Dear colleague,

Take N = 2M electrons among clamped nuclei, with a spin-free nonrelativistic Hamiltonian and a finite set of real orthonormal orbitals φ_p. I will group the electrons into M singlet pairs, derive the density matrices and the energy of that state, and then stretch the two bonds of BeH₂ with you.

The operator a†_pσ creates an electron of spin σ (↑ or ↓) in φ_p, and |0⟩ is the vacuum. The matrix h_pq holds the kinetic energy and the attraction to the nuclei. The repulsion integrals are written in charge-cloud notation,

(pq|rs) = ∫∫ φ_p(1)φ_q(1) [e²/(4πε₀r₁₂)] φ_r(2)φ_s(2) d³r₁ d³r₂.

For real orbitals they are unchanged by p ↔ q, by r ↔ s and by exchange of the two clouds. I define the spin-summed density matrices of a normalised state as

D_pq = Σ_σ ⟨a†_pσ a_qσ⟩,
Γ_pq,rs = Σ_στ ⟨a†_pσ a†_rτ a_sτ a_qσ⟩.

The electronic energy is then

E = Σ_pq h_pq D_pq + ½ Σ_pqrs (pq|rs) Γ_pq,rs.   (1)

The total energy is E + E_c, where E_c is the repulsion of the nuclei.

Problem 1. The wavefunction in natural form

A geminal is a two-electron function. Geminal I has the spatial part ψ_I(1,2) = Σ_pq C_pq φ_p(1)φ_q(2). Its real matrix C = C(I) is symmetric, as a singlet requires, and is normalised by tr C² = 1. The geminal is created by G†_I = Σ_pq C_pq a†_p↑ a†_q↓. Two geminals are strongly orthogonal if

∫ ψ_I(1,2) ψ_J(1′,2) d³r₂ = 0

for all positions 1 and 1′. With this condition for every I ≠ J, the state Ψ = G†_1 G†_2 … G†_M |0⟩ is the antisymmetrised product of strongly orthogonal geminals, APSG. Show that one set of orbitals diagonalises all the geminals, and find the norm of Ψ.

Solution. Inserting the expansions in the integral gives C(I)C(J) = 0. The transpose of this equation is C(J)C(I) = 0. The M symmetric matrices therefore commute, and one orthogonal transformation of the orbitals diagonalises them all. The product of any two of the diagonal matrices vanishes, so an orbital has a nonzero coefficient c_p in at most one geminal. An orbital that occurs in none you may assign to any geminal, with c_p = 0.

The orbital space thus splits into M mutually orthogonal subspaces, and I write p∈I when φ_p lies in subspace I. With the pair operator P†_p = a†_p↑ a†_p↓,

G†_I = Σ_(p∈I) c_p P†_p,   n_p = c_p²,   Σ_(p∈I) n_p = 1.

Each pair operator contains two fermion operators, so the pair operators commute and the product expands without extra signs:

Ψ = Σ_(p∈1) Σ_(q∈2) … Σ_(r∈M) c_p c_q … c_r P†_p P†_q … P†_r |0⟩.   (2)

Different choices of p, q, …, r give different orthonormal determinants. The squared norm is the product of the M sums Σ_(p∈I) n_p, which is 1.

You can read three rules from (2). First, in each determinant every orbital is empty or doubly occupied; the seniority, which is the number of singly occupied orbitals, is zero. Second, each subspace holds one pair. Third, orbital p is occupied with probability n_p, and the choices in different subspaces are independent.

Problem 2. The one-particle density matrix

Find D for the state (2).

Solution. For p ≠ q the operator a†_pσ a_qσ either annihilates a determinant of (2) or leaves φ_q singly occupied. By the first rule the result is orthogonal to Ψ. For p = q the operator counts the electrons of spin σ in φ_p, and its mean is n_p by the third rule. Summing over the two spins gives

D_pq = 2 n_p δ_pq.   (3)

The orbitals that diagonalise the geminals are therefore the natural orbitals of Ψ, and n_p, between 0 and 1, is the occupation per spin. The trace of D is 2M = N.

If you rotate the orbitals within the subspaces, D and C² transform alike. In any such basis D has the block 2C(I)² in subspace I and no elements between different subspaces.

Problem 3. The two-particle density matrix

Find all the nonzero elements of Γ and check their normalisation.

Solution. Each spin term of Γ_pq,rs is the overlap of a_rτ a_pσ Ψ with a_sτ a_qσ Ψ. Both are states with two electrons removed, and they must have the same singly occupied orbitals to overlap. There are three cases.

(a) Both electrons leave the same orbital, s = q, with q∈I. Their spins are opposite, and a_q↓ a_q↑ Ψ is c_q times the normalised product of the other M − 1 geminals. This state has seniority zero, so the other state needs r = p. Subspace I is now empty, so p must lie in I as well. The overlap is c_p c_q. The opposite order of the spins changes the sign of both states and gives the same overlap. Hence

Γ_pq,pq = 2 c_p c_q   for p, q∈I, including p = q.   (4)

(b) The electrons leave two different orbitals of one subspace. By the second rule no determinant has both occupied, and the result is zero.

(c) The electrons leave orbitals of different subspaces. These two orbitals are left singly occupied, so the other state must have lost its electrons from the same two. Call them p and q, and let N_pσ = a†_pσ a_pσ. In the direct arrangement,

a†_pσ a†_qτ a_qτ a_pσ = N_pσ N_qτ,

whose mean is n_p n_q for each of the four spin combinations. The exchanged arrangement is a†_pσ a†_qτ a_pτ a_qσ. For σ ≠ τ the two states have opposite spins left in φ_p and do not overlap. For σ = τ the operator equals −N_pσ N_qσ, and there are two such terms. Hence

Γ_pp,qq = 4 n_p n_q,   Γ_pq,qp = −2 n_p n_q   for p∈I, q∈J, I ≠ J.   (5)

All other elements vanish. For the check, fix p∈I and sum Γ_pp,rr over r. The term r = p gives 2n_p, the other orbitals of I give nothing, and each of the other M − 1 geminals gives 4n_p. So

Σ_r Γ_pp,rr = 2n_p + 4(M − 1)n_p = (N − 1) D_pp.

A further sum over p gives N(N − 1), the number of ordered pairs of electrons.

Problem 4. The energy functional

Express E through the coefficients and the natural orbitals. Find what it becomes when each subspace has one orbital, and which relative sign a two-orbital geminal prefers.

Solution. Insert (3), (4) and (5) in (1). The factor ½ cancels the 2 in (4) and halves both terms of (5):

E = 2 Σ_p n_p h_pp + Σ_I Σ_(p,q∈I) c_p c_q (pq|pq) + E_inter,
E_inter = Σ_(I≠J) Σ_(p∈I) Σ_(q∈J) n_p n_q [2(pp|qq) − (pq|qp)].   (6)

The sum over I ≠ J runs over ordered pairs, so each pair of geminals occurs twice. This is the APSG energy functional. Within a geminal the repulsion depends on the amplitudes c_p with their signs. Between geminals it is a Coulomb term minus an exchange term, weighted by the occupations.

With one orbital per subspace, every n_p is 1. Writing (pp|pp) as 2(pp|pp) − (pp|pp) lets you merge the two repulsion terms into

E = 2 Σ_p h_pp + Σ_pq [2(pp|qq) − (pq|qp)],

the energy of a closed-shell determinant.

For a geminal of two orbitals φ₁ and φ₂, the relative sign enters (6) through the single term 2c₁c₂(12|12). The integral (12|12) is the Coulomb self-energy of the cloud φ₁φ₂ and is positive. At given occupations, opposite signs therefore give the lower energy.

Problem 5. One geminal in the field of the others

Keep the subspaces fixed and make E stationary with respect to geminal I.

Solution. Collect the terms of (6) that contain geminal I. It stands in E_inter once as the first and once as the second member of a pair, which supplies a factor 2. Its terms add up to

λ_I = 2 Σ_(p∈I) n_p F_pp + Σ_(p,q∈I) c_p c_q (pq|pq),

where the mean field F = F(I) of the other geminals is

F_pq = h_pq + Σ_(r∉I) n_r [2(pq|rr) − (pr|rq)]
     = h_pq + Σ_(r,s∉I) D_rs [(pq|rs) − ½(ps|rq)].   (7)

The second form holds in any basis of the other subspaces. Neither F nor the remainder E − λ_I depends on C(I). In an arbitrary orthonormal basis of subspace I, with all indices in I,

λ_I = 2 tr(FC²) + Σ_pqrs C_pq (pr|qs) C_rs.   (8)

This expression is invariant under rotations of that basis and reduces to the previous one for diagonal C. Now vary the symmetric matrix C, with a multiplier λ for the condition tr C² = 1:

2 Σ_pq δC_pq [(FC + CF)_pq + Σ_rs (pr|qs) C_rs − λ C_pq] = 0.

The bracket is symmetric in p and q, so it must vanish. Multiplying it by C_pq and summing shows that λ is the λ_I of (8). Thus

(FC + CF)_pq + Σ_rs (pr|qs) C_rs = λ_I C_pq,   p, q, r, s∈I.   (9)

This is the two-electron Schrödinger equation with the Hamiltonian F(1) + F(2) + e²/(4πε₀r₁₂), projected on the singlets of subspace I. By the variational theorem its lowest root minimises E while the other geminals are held fixed. In the natural orbitals it reads

(c_p + c_q) F_pq + Σ_(r∈I) c_r (pr|qr) = λ_I c_p δ_pq.

Each F(I) depends on the other geminals, so you must solve the M equations self-consistently. The sum of the λ_I contains the first two terms of (6) once and E_inter twice, which gives

E = Σ_I λ_I − E_inter.   (10)

A geminal with a single fixed orbital m has nothing left to vary. By (7) it adds 2(pq|mm) − (pm|mq) to the h_pq of the other electrons, and it adds a constant to the energy. This is how I will treat an atomic core.

Problem 6. Varying the subspaces

Find the derivative of E under the rotation φ_p → φ_p cos θ + φ_q sin θ, φ_q → φ_q cos θ − φ_p sin θ, at fixed coefficients.

Solution. The rotated orbitals are orthonormal, so (6) still applies. Let p∈I and replace φ_p by φ_p + θφ_q. To first order in θ, the one-electron term and E_inter together change by 4θ n_p F(I)_qp. The repulsion within geminal I changes by 4θ c_p Σ_(r∈I) c_r (qr|pr). The total change is 4θ L_qp, with

L_qp = n_p F(I)_qp + c_p Σ_(r∈I) c_r (qr|pr),   p∈I, any q.   (11)

The accompanying change of φ_q by −θφ_p contributes −4θ L_pq, so at θ = 0

dE/dθ = 4 (L_qp − L_pq).   (12)

For p and q in the same subspace, L_qp − L_pq is c_p − c_q times the left side of the natural-orbital form of (9). It vanishes once (9) is solved. For p and q in different subspaces, L_qp = L_pq is a further condition. A fully stationary APSG satisfies both. With fixed subspaces, (6) is still the mean energy of a normalised state and hence an upper bound to the ground-state energy.

Problem 7. A model of BeH₂ and its bond geminals

Take linear H–Be–H with both bonds of length R. The Be 1s pair is a one-orbital geminal, absorbed in h as in Problem 5, and I drop its constant energy. Four valence electrons remain, in four orbitals that I take as orthonormal. These are the Be hybrids A₁ = (2s + 2p)/√2 and A₂ = (2s − 2p)/√2, with 2p along the axis, and the hydrogen orbitals B₁ and B₂ at which they point.

Every parameter below is an assumed round value, so the results belong to this model. The one-centre repulsion integrals, with i = 1 or 2, are

(A_i A_i|A_i A_i) = U_A = 10 eV,
(B_i B_i|B_i B_i) = U_B = 13 eV,
(A₁A₁|A₂A₂) = W = 7 eV,
(A₁A₂|A₂A₁) = K = 0.5 eV.

For clouds on different atoms I assume v(r) = e²/[4πε₀√(r² + ρ²)] with ρ = 2 Å, and I displace each hybrid's cloud by ξ = 0.5 Å towards its hydrogen:

(A_i A_i|B_i B_i) = V = v(R − ξ),
(A₁A₁|B₂B₂) = (A₂A₂|B₁B₁) = V′ = v(R + ξ),
(B₁B₁|B₂B₂) = V″ = v(2R).

The one-electron elements and the repulsion of the cores are

h(A_i,A_i) = ε_A − V − V′,
h(B_i,B_i) = ε_B − V − V′ − V″,
h(A₁,A₂) = −β,
h(A_i,B_i) = −t = −t₀ exp[−(R − R₀)/ℓ],
E_c = 2(V + V′) + V″.

The assumed values are ε_A = −16 eV, ε_B = −13.6 eV, β = 2 eV, t₀ = 3 eV, R₀ = 1.3 Å and ℓ = 1 Å. Integrals not related to these by index symmetry are zero. With one electron in each orbital, the terms in V, V′ and V″ cancel in the total energy.

Choose the subspaces {A₁, B₁} and {A₂, B₂}, with geminals that are mirror images of each other. Write (9) as a 3 × 3 eigenproblem.

Solution. Let the populations in each bond be D_AA = 1 − x and D_BB = 1 + x, so that x is the number of electrons moved to each hydrogen. Put W′ = W − K/2. The second form of (7) adds (1 − x)W′ + (1 + x)V′ to the hybrid's diagonal element and (1 − x)V′ + (1 + x)V″ to the hydrogen's. Therefore

F_AA = ε_A − V + W′ − x(W′ − V′),
F_BB = ε_B − V − x(V′ − V″),
F_AB = −t.

The three singlets of one bond are AA, (AB + BA)/√2 and BB, with amplitudes C_AA, √2 C_AB and C_BB. By (9) their diagonal elements are 2F_AA + U_A, F_AA + F_BB + V and 2F_BB + U_B. The middle, covalent function couples to each ionic one by −√2 t. Subtract the covalent diagonal element,

Λ = ε_A + ε_B − V + W′ − x(W′ − V″),

and the matrix becomes

[ u + d     −√2 t     0 ]
[ −√2 t     0     −√2 t ]
[ 0     −√2 t     u − d ]   (13)

with

u = (U_A + U_B)/2 − V,
d = d₀ − gx,
d₀ = ε_A − ε_B + W′ + (U_A − U_B)/2,
g = (W′ − V′) − (V′ − V″).

The polarity of one bond acts on the eigenvector of the other through the term gx.

Problem 8. The self-consistent bond pair

For u > 0 and g > 0, reduce the self-consistency to one scalar equation. Find the occupations and the total energy.

Solution. The couplings in (13) are negative and connect all three functions. By the Perron–Frobenius theorem the lowest eigenvector has positive components, which I write as (y_A, 1, y_B). Call its eigenvalue −w. The three rows give

y_A = √2 t/(u + w + d),   y_B = √2 t/(u + w − d),   w = √2 t (y_A + y_B).

Define z = d/(u + w). Both denominators are positive, so |z| < 1. The last relation becomes w(u + w) = 4t²/(1 − z²), with the positive root

w = √[u²/4 + 4t²/(1 − z²)] − u/2.   (14)

Use the same relation to eliminate t from the amplitudes. The squared norm S = 1 + y_A² + y_B² and the two other combinations you need are

S = [u(1 − z²) + 2w]/[(u + w)(1 − z²)],
y_B² − y_A² = 2zw/[(u + w)(1 − z²)],
y_A y_B = w/[2(u + w)].

The normalised geminal has C_AA = y_A/√S, C_BB = y_B/√S and C_AB = 1/√(2S). From D = 2C² you get x = (y_B² − y_A²)/S. The natural coefficients c₊ and c₋ are the eigenvalues of C, so their product is det C = (y_A y_B − ½)/S. Together with n₊ + n₋ = 1 this gives

κ = u(1 − z²)/[u(1 − z²) + 2w],
x = z(1 − κ),   c₊c₋ = −κ/2,   n± = ½[1 ± √(1 − κ²)].   (15)

The two coefficients have opposite signs. The larger occupation n₊ belongs to the bonding orbital, whose A and B components have the same sign, and n₋ belongs to the antibonding one.

The condition d = d₀ − gx now reads

(u + w)z + gz(1 − κ) = d₀.   (16)

The left side is odd in z. As z goes from 0 to 1, w grows without bound and κ falls, so the left side rises monotonically from 0 to infinity. Equation (16) therefore has one root.

For the energy, each geminal has λ = Λ − w, and the interaction of the two is

E_inter = (1 − x)²W′ + 2(1 − x²)V′ + (1 + x)²V″
        = (W′ + V′) + (V′ + V″) − 2x(W′ − V″) + gx².

Insert these in (10) and add E_c. The terms linear in x cancel, and so do the remaining terms in V, V′ and V″ outside g and w. The total energy is

E_bond = 2ε_A + 2ε_B + W′ − 2w − gx².   (17)

Problem 9. Pairing within the atoms

Now choose the subspaces {A₁, A₂} and {B₁, B₂}, with both geminals even under inversion. Find the total energy, given U_B > V″.

Solution. By symmetry each of the four orbitals holds one electron on average. The mean field (7) then adds V + V′ to every diagonal element of h, and E_inter = 2(V + V′).

In the hydrogen geminal the covalent and ionic functions are uncoupled, because h(B₁,B₂) = 0. The covalent one is lower, since U_B > V″, and it has λ_B = 2ε_B − V″.

An even beryllium geminal contains no product of 2s with 2p, so these two are its natural orbitals. Their mean-field energies are ε_A − β and ε_A + β. Expanding them in the hybrids gives the self-repulsion (U_A + W)/2 + K for each, and k = (U_A − W)/2 for the integral (2s 2p|2s 2p). Equation (9) is a 2 × 2 problem with diagonal elements 2ε_A + (U_A + W)/2 + K ∓ 2β and coupling k. With Ω = √(4β² + k²), its lower root and the 2s occupation are

λ_A = 2ε_A + (U_A + W)/2 + K − Ω,   n_2s = ½(1 + 2β/Ω).

Equation (10), with E_c added, gives

E_atom = 2ε_A + 2ε_B + (U_A + W)/2 + K − Ω,   (18)

which is independent of R and equals -54.47 eV.

Problem 10. The symmetric stretch

Follow both pairings as R grows. Compare them with the model's ground-state energy E₀, the lowest eigenvalue of its Hamiltonian, E_c included, among the 36 determinants with two electrons of each spin. Test whether the bond subspaces are stationary, and find the limit R → ∞.

Solution. The parameters give d₀ = 2.85 eV, and u and g are positive at each distance below. Solve (16) for z, then use (14), (15) and (17). The last column comes from diagonalising the 36 × 36 matrix. Energies are in eV.

R/Å     x     n₋     E_bond − E_atom     E₀ − E_atom
1.3     0.2007     0.029     -6.658     -7.128
2.0     0.1396     0.112     -0.881     -1.690
2.5     0.0674     0.221     0.904     -0.398
3.0     0.0242     0.327     1.627     -0.106
5.0     0.0003     0.481     2.016     -0.001

Adding any function of R to E_c would shift the three energies alike and leave this table unchanged. Down the table the bonds lose their polarity and the antibonding occupation rises. Both pairings lie above E₀ in every row. The bond pairing is the lower of the two at 2.0 Å and the higher at 2.5 Å, so they cross between these distances.

The crossing is where the better of the two pairings lies furthest above the ground state, as you can see in the plot of E_bond and E₀ against R, both measured from E_atom and with all other parameters at their assumed values. At short distances E_bond follows E₀. At long distances E₀ approaches E_atom, while E_bond levels off 2.02 eV higher.

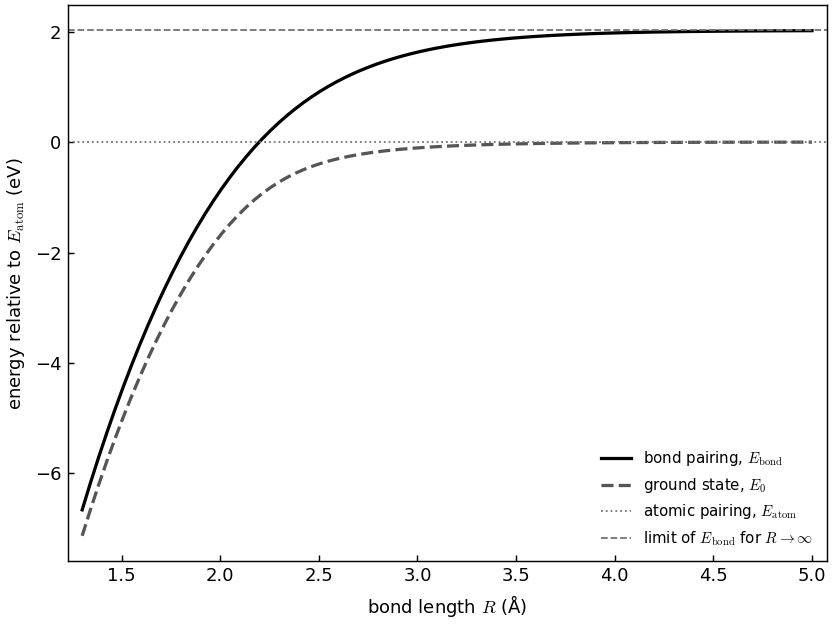

To test the bond subspaces, take p and q in different bonds. Every repulsion integral in (11) then joins a cloud that spans both bonds to a cloud within one bond, and such integrals are zero in the model. Equation (12) reduces to dE/dθ = 4(n_p − n_q)h_pq. Choose the bonding orbital φ_p = A₁ cos χ + B₁ sin χ and the antibonding orbital φ_q = −A₂ sin χ + B₂ cos χ, where χ is the angle that diagonalises C. Then h_pq = β sin χ cos χ and C_AB = (c₊ − c₋) sin χ cos χ. Since c₊ + c₋ is the trace of C,

dE/dθ = 4β (C_AA + C_BB) C_AB.

At R₀ this is 3.68 eV per radian. A small rotation with negative θ lowers the energy. Part of the difference E_bond − E₀, which is 0.470 eV there, is thus due to holding the subspaces fixed.

As R → ∞, t and the three V's vanish, and u tends to (U_A + U_B)/2 = 11.5 eV, which exceeds |d₀|. By (16), |z| ≤ |d₀|/u, so z stays away from ±1. Then (14) and (15) give w → 0, κ → 1, x → 0 and n± → ½. Each bond geminal becomes a covalent singlet with one electron on Be and one on H. Subtracting (18) from (17) leaves

E_bond − E_atom → Ω − k − (3/2)K = 2.02 eV.   (19)

The density matrix gives the mean 2s and 2p occupations with which the beryllium atom is left. By Problem 2, D has no element between A₁ and A₂ when they lie in different subspaces. The bond pairing therefore puts one electron on average in 2s and one in 2p. The atomic pairing puts 2n_2s = 1.94 electrons in 2s.

Diagonalising the 36 × 36 matrix with t = V = V′ = V″ = 0 returns E_atom as its lowest eigenvalue. The minimum of the total APSG energy over coefficients and subspaces lies between E₀ and the lower of E_bond and E_atom, so it tends to E₀ as R → ∞. In this model the functional (6) reaches the ground state of Be + H + H when the pairs are regrouped, with one geminal on the beryllium atom and one shared by the two hydrogens.

With best wishes